# Same loss at 300 K and 400 K, so a stable film?

**The claim:** "At 10 GHz the dielectric loss is 0.070 at 300 K and 0.061 at 400 K. Between those temperatures, it hardly depends on heating."

The numbers come from a hopping model of a low-permittivity film. Hindered silanol groups, all identical, jump among three equivalent orientations over an assumed 0.20 eV barrier. The loss $\varepsilon''$ is the imaginary part of the relative permittivity, and only this one relaxation is counted.

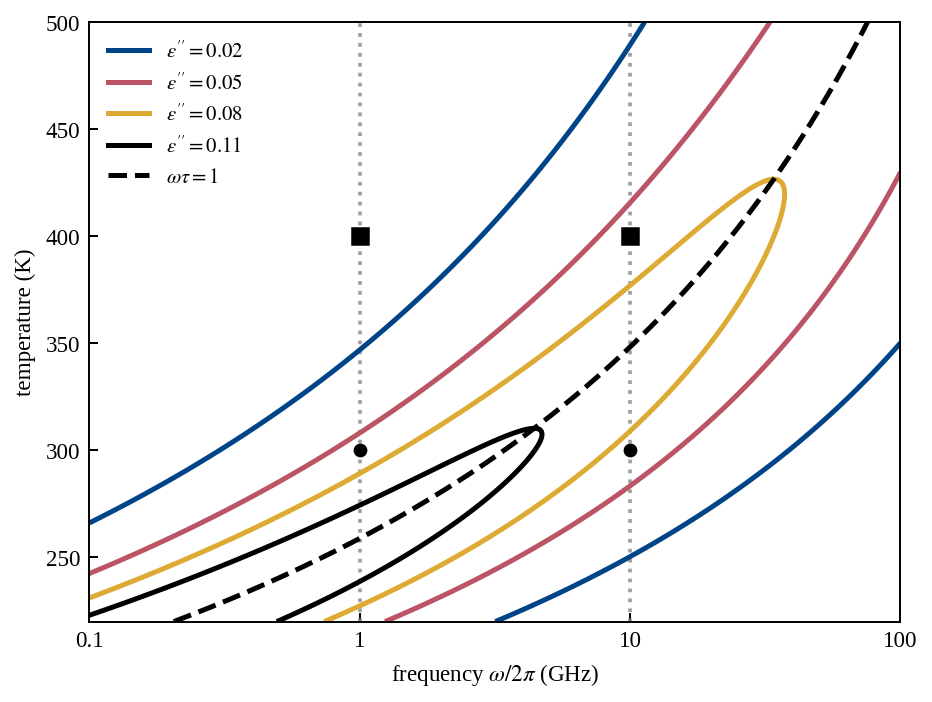

## What lies between the two points

Follow the dotted 10 GHz line upward from the circle to the square. It enters the yellow contour, then leaves it again. Inside, the loss exceeds 0.08, so the two similar endpoints enclose a maximum.

The dashed curve explains the turn. There $\omega\tau=1$, with $\omega$ the angular frequency and $\tau$ the dipoles' relaxation time. Below the curve, the dipoles hop too slowly to follow the field; above it, they follow almost in phase. Dissipation is strongest in between, and at 10 GHz heating carries the film from one regime to the other.

The contour tips supply the height. At each temperature, the largest loss over all frequencies lies on the dashed curve and scales as $1/T$, because thermal agitation weakens dipole alignment. The solid black contour tops out at about 310 K, which fixes the scale:

$$\varepsilon''_{\text{dashed}}\approx 0.11\times\frac{310\ \text{K}}{T}.$$

Insert the temperature at which the dashed curve crosses the 10 GHz line. The result is just under 0.10, some 40% above the loss at 300 K.

The 1 GHz line adds the contrast. Its circle already lies above the dashed curve, so heating to the square only leads away from the maximum, and the loss drops by more than a factor of 2.5.

Two temperatures can therefore vouch for the range between them only if one also knows on which side of $\omega\tau=1$ each lies.